Gold–platinum pad interface: electronic transport parameters from three thermal conductances

1. Problem and data

A pad metallisation contains a gold layer bonded to a platinum layer, and heat crosses their interface at T = 400 K. The thermal boundary conductance G is the heat flux divided by the temperature step across the interface. Each metal is described by the quantity

Y = γ T vF,

where γT is the electronic heat capacity per volume and vF is the Fermi speed. Y has the same unit as G. The task is to infer Y for both metals, their Fermi wave numbers, and the probability that an electron arriving from the gold crosses into the platinum, each with its uncertainty.

We label gold 1 and platinum 2. Label 3 belongs to an auxiliary model metal M, which is bonded to each of the other two in separate test structures. The following readings were made for this exercise and are rounded as data are. Everything inferred from them is a parameter of the model, and no claim is made about real gold or platinum.

Interface | Conductance in GW/(m² K)
Au–Pt | G₁₂ = 6.3
Au–M | G₁₃ = 5.1
Pt–M | G₂₃ = 7.7

Each reading has a relative standard uncertainty u = 4 %, and the three errors are independent. The temperature step in these readings is the difference between the temperatures of the electrons that travel toward the interface from the two sides. Section 7 treats a second definition of the step.

2. The forward model

The results hold under five premises.

(a) Each metal has one isotropic, spin-degenerate band with a spherical Fermi surface, whose radius k does not depend on temperature. Its density of states per volume, counting both spins, is D, and its electron speed is v.

(b) The electrons are degenerate. D and v are given their values at the chemical potential μ, so that v = vF, and integrals over the energy ε = E − μ run from −∞ to ∞.

(c) Electrons arriving from side i have the Fermi distribution fᵢ = 1/(exp(ε/(kB Tᵢ)) + 1), with the same μ on both sides and kB the Boltzmann constant. We work to first order in T₁ − T₂, about the temperature T.

(d) Scattering at the interface is elastic and diffuse. An electron keeps its energy, and the side and direction in which it leaves are independent of the side and direction from which it came.

(e) Electrons carry all the heat. Section 6 relaxes this premise.

Let θ be the angle between an electron's velocity and the interface normal. A fraction (1/2) sin θ dθ of the states lies in dθ, and each moves toward the interface with speed v cos θ. The integral of (1/2) sin θ cos θ from 0 to π/2 is 1/4. The number of electrons arriving from side i per area, time and energy is therefore Dᵢvᵢfᵢ/4.

Let t₁₂ be the probability of crossing from 1 to 2, and t₂₁ that of crossing back. At equal temperatures the net flux vanishes at every energy, so D₁v₁t₁₂ = D₂v₂t₂₁. By premise (d), an electron ends up on side 2 with the same probability whether it came from side 1 or from side 2, so t₁₂ = 1 − t₂₁. These two conditions give

t₁₂ = D₂v₂/(D₁v₁ + D₂v₂).   (1)

Each electron carries the heat ε, and the net heat flux from 1 to 2 is

q = (1/4) D₁v₁t₁₂ ∫ ε (f₁ − f₂) dε.   (2)

To first order, f₁ − f₂ = (T₁ − T₂) ∂f/∂T. With x = ε/(kB T), the derivative is ∂f/∂T = x/(4T cosh²(x/2)). It is odd in ε, so no net particle current flows, which is consistent with the common μ of premise (c). The energy integral is

∫ ε (∂f/∂T) dε = kB² T ∫ x²/(4 cosh²(x/2)) dx = π² kB² T/3.

The same integral multiplied by D is the heat capacity per volume, so γ = π² kB² D/3 and Y = (π² kB² T/3) Dv. Equation (1) becomes t₁₂ = Y₂/(Y₁ + Y₂), and equation (2) gives the electronic diffuse mismatch conductance

G₁₂ = q/(T₁ − T₂) = Y₁t₁₂/4 = Y₁Y₂/(4(Y₁ + Y₂)).   (3)

The number of states per volume inside a sphere of radius k is k³/(3π²), and dE/dk = ħv. Differentiating with respect to E gives D = k²/(π²ħv), so that

Y = kB² T k²/(3ħ).   (4)

The speed has cancelled. Conductance data can thus determine k, but they cannot separate γ from vF: a band with twice the γ and half the vF gives the same G.

3. What the gold–platinum reading fixes by itself

Define the interface resistance Rᵢⱼ = 1/Gᵢⱼ and, for each metal, rᵢ = 4/Yᵢ. Equation (3) then takes the additive form

Rᵢⱼ = rᵢ + rⱼ.   (5)

The Au–Pt reading gives R₁₂ = 0.1587 m² K/GW. A given heat flux of 10 MW/m² through the pad produces a step of 1.6 mK at this interface.

The reading fixes the sum r₁ + r₂ and leaves its division open. Both terms are positive, so the larger one is at least R₁₂/2 and less than R₁₂. The smaller of Y₁ and Y₂ therefore lies between 4G₁₂ = 25.2 GW/(m² K) and 8G₁₂ = 50.4 GW/(m² K). The larger one has no upper bound, and the reading does not say which metal has it.

Repeating the reading at another temperature does not resolve this. By equation (4), both r₁ and r₂ vary as 1/T, so the new reading is the same equation multiplied by a known factor. The two interfaces with M supply the missing equations.

4. Inversion

The other two resistances are R₁₃ = 0.1961 m² K/GW and R₂₃ = 0.1299 m² K/GW. Adding two of the three equations (5) and subtracting the third isolates one metal:

r₁ = (R₁₂ + R₁₃ − R₂₃)/2,
r₂ = (R₁₂ + R₂₃ − R₁₃)/2,
r₃ = (R₁₃ + R₂₃ − R₁₂)/2.   (6)

All three are positive if and only if each resistance is smaller than the sum of the other two. Our largest resistance, R₁₃, is smaller than R₁₂ + R₂₃ = 0.2886 m² K/GW, so the data admit a solution. From it we obtain Yᵢ = 4/rᵢ and, by equation (4), kᵢ = √(3ħYᵢ/(kB² T)).

Metal | r in m² K/GW | Y in GW/(m² K) | k in nm⁻¹
Au | 0.1125 | 35.6 | 12.1
Pt | 0.0463 | 86.5 | 18.9
M | 0.0836 | 47.8 | 14.1

Gold has the smaller Y of the pad pair, and its value lies within the bounds of section 3. The crossing probability from gold to platinum is

t₁₂ = r₁/(r₁ + r₂) = 1/2 + (R₁₃ − R₂₃)/(2R₁₂) = 0.709.   (7)

By the first form, t₁₂ is also the share of the Au–Pt resistance that belongs to the gold side.

Three parameters reproduce any three readings that satisfy the inequalities above, so the agreement of the solution with the data is no further test of the model. A fourth metal would provide one. Equation (5) then requires R₁₂ + R₃₄ = R₁₃ + R₂₄ = R₁₄ + R₂₃, because each sum equals r₁ + r₂ + r₃ + r₄.

5. How random errors carry through

We propagate errors to first order and write σ for a standard uncertainty. Since δR/R = −δG/G, each resistance has the uncertainty uRᵢⱼ. Every resistance enters every line of equation (6) with the coefficient +1/2 or −1/2. Independent errors add in variance, so all three rᵢ have the same absolute uncertainty:

σ(r) = (u/2) √(R₁₂² + R₁₃² + R₂₃²) = 0.0057 m² K/GW.   (8)

From Y = 4/r and k ∝ √Y it follows that

σ(Yᵢ)/Yᵢ = σ(r)/rᵢ = Aᵢu and σ(kᵢ)/kᵢ = Aᵢu/2,

with the amplification factor

Aᵢ = √(R₁₂² + R₁₃² + R₂₃²)/(2rᵢ).   (9)

Metal | A | σ(Y)/Y in % | σ(Y) in GW/(m² K) | σ(k) in nm⁻¹
Au | 1.26 | 5.0 | 1.8 | 0.31
Pt | 3.07 | 12.3 | 11 | 1.2
M | 1.70 | 6.8 | 3.2 | 0.48

Aᵢ is proportional to Yᵢ, so the metal with the largest Y has the largest relative uncertainty. Here that is platinum. Mapping the end points r₂ ± σ(r) through Y = 4/r gives an interval from 77.0 to 98.6 GW/(m² K). It reaches farther above the central value than below it, because 4/r is convex.

The inferred parameters share their data and are therefore correlated. In r₁ and r₂, the resistance R₁₂ enters with equal signs, while R₁₃ and R₂₃ enter with opposite signs. Hence

cov(r₁, r₂) = (u²/4)(R₁₂² − R₁₃² − R₂₃²).   (10)

Dividing by σ(r)² gives a correlation coefficient of -0.37. The variance of r₁ + r₂ is 2σ(r)² + 2 cov(r₁, r₂) = u²R₁₂², so a pad conductance rebuilt from the inferred parameters has the uncertainty u of the original reading. Dropping the covariance would give 5.1 % instead.

For the crossing probability, the derivatives of equation (7) with respect to R₁₂, R₁₃ and R₂₃ are −(R₁₃ − R₂₃)/(2R₁₂²), 1/(2R₁₂) and −1/(2R₁₂). Multiplying each by the uncertainty of its resistance and adding the squares gives

σ(t₁₂) = (u/(2R₁₂)) √((R₁₃ − R₂₃)² + R₁₃² + R₂₃²) = 0.031.   (11)

The order of the two pad metals follows from r₁ − r₂ = R₁₃ − R₂₃, which does not contain the Au–Pt reading. This difference is 0.0662 m² K/GW, and its uncertainty is u√(R₁₃² + R₂₃²) = 0.0094 m² K/GW. The conclusion Y₂ > Y₁ thus rests on a difference of 7.0 standard uncertainties.

6. How systematic errors carry through

A common calibration error multiplies all three conductances by one factor s. Equation (6) is linear and homogeneous in the resistances, so every rᵢ is divided by s. Every Yᵢ is then multiplied by s and every kᵢ by √s, while t₁₂ is unchanged. The factors Aᵢ do not apply to an error of this kind.

A second heat channel acts differently. Suppose that lattice vibrations carry heat in parallel with the electrons, with an assumed conductance Gp = 0.2 GW/(m² K) at each of the three interfaces. The electronic conductance is then Gᵢⱼ − Gp, and to first order in Gp each electronic resistance exceeds Rᵢⱼ by GpRᵢⱼ². Equation (6) gives the corrections to be applied to the values of section 4:

δY₁/Y₁ = −Gp (R₁₂² + R₁₃² − R₂₃²)/(2r₁) = -4.2 %,
δY₂/Y₂ = −Gp (R₁₂² + R₂₃² − R₁₃²)/(2r₂) = -0.8 %.   (12)

Repeating the full inversion with Gᵢⱼ − Gp gives -4.2 % and -0.7 %. For the assumed Gp, each shift is smaller in magnitude than the random uncertainty of the same parameter. Gold has the larger relative shift, although platinum has the larger random error, because R₁₂² + R₂₃² and R₁₃² partly cancel in the second line of equation (12).

7. The definition of the temperature step

The electrons that leave the interface into metal 1 consist of those reflected from side 1 and those transmitted from side 2. By premise (d), their occupation is the same in all outgoing directions. Dividing their flux by D₁v₁/4 gives this occupation:

f_out = (1 − t₁₂) f₁ + t₂₁ (D₂v₂/(D₁v₁)) f₂ = t₂₁f₁ + t₁₂f₂.

The last expression is unchanged when the labels 1 and 2 are exchanged, so the electrons leaving into metal 2 have the same occupation. To first order it is a Fermi distribution at T_out = t₂₁T₁ + t₁₂T₂.

Next to the interface, half of the states on each side are incoming and half are outgoing. The local temperature defined by the electrons' energy content is therefore (Tᵢ + T_out)/2 on side i. The step between the two local temperatures is (T₁ − T₂)/2, and the conductance referred to that step is

G_local = 2G₁₂ = Y₁Y₂/(2(Y₁ + Y₂)).   (13)

Readings referred to local temperatures must be halved before they enter equation (6). Had our three readings been of that kind, the inversion would give Y₁ = 17.8 GW/(m² K) and Y₂ = 43.2 GW/(m² K), with the same t₁₂. The two definitions differ by a common factor, so the three readings cannot reveal which was used, and the definition has to be supplied with the data.

8. Reaching a target uncertainty for platinum

Let the target be a relative uncertainty of 5 % in Y₂. With r₁ and r₂ held fixed, equations (5) and (8) give

σ(Y₂)/Y₂ = (u/(2r₂)) √((r₁ + r₂)² + (r₁ + r₃)² + (r₂ + r₃)²).   (14)

This increases with r₃, so an auxiliary metal with a larger Y₃ gives a smaller error. In the limit r₃ → 0, the error falls to 8.6 % at the present u, which is still above the target. When r₃ is unknown and r₂ is inferred through equation (6) from three readings of this precision, no choice of auxiliary metal therefore meets the target. With the present metal M, equation (9) shows that it is met when the relative uncertainty of each reading is reduced to 1.6 %, the target divided by A₂.

The error in Y₂ falls as Y₃ grows, but with the present readings it levels off at 8.6 %, above the target, whereas with the more precise readings it crosses the target at the Y₃ of metal M. The two curves show equation (14) against Y₃ = 4/r₃ for u = 4 % and u = 1.6 %, with Y₁ = 35.6 GW/(m² K) and Y₂ = 86.5 GW/(m² K) held fixed.

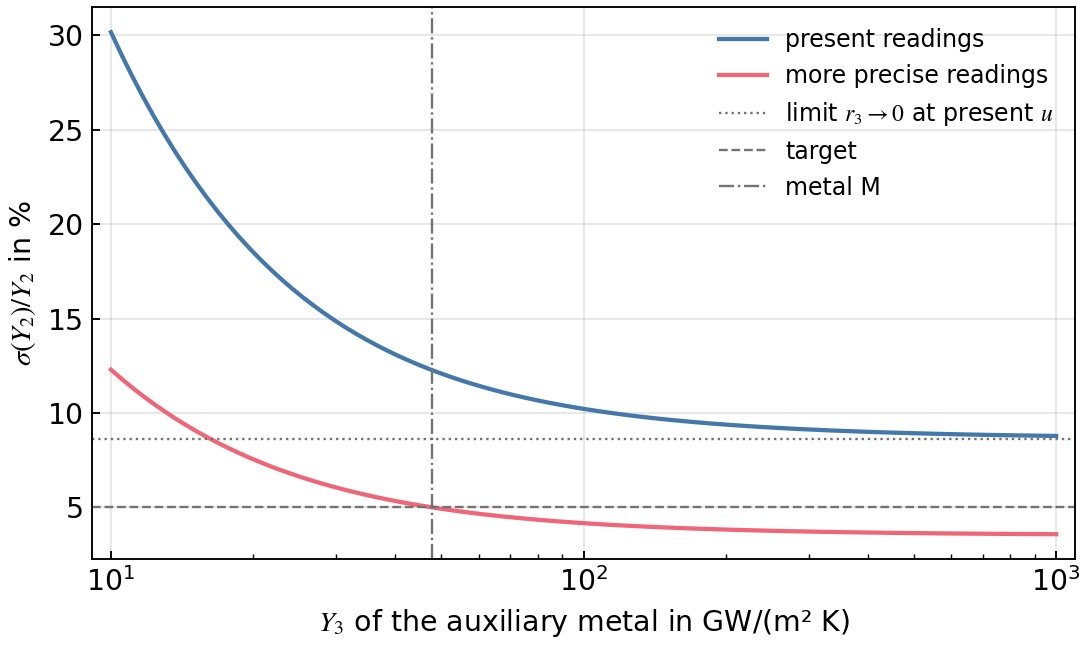

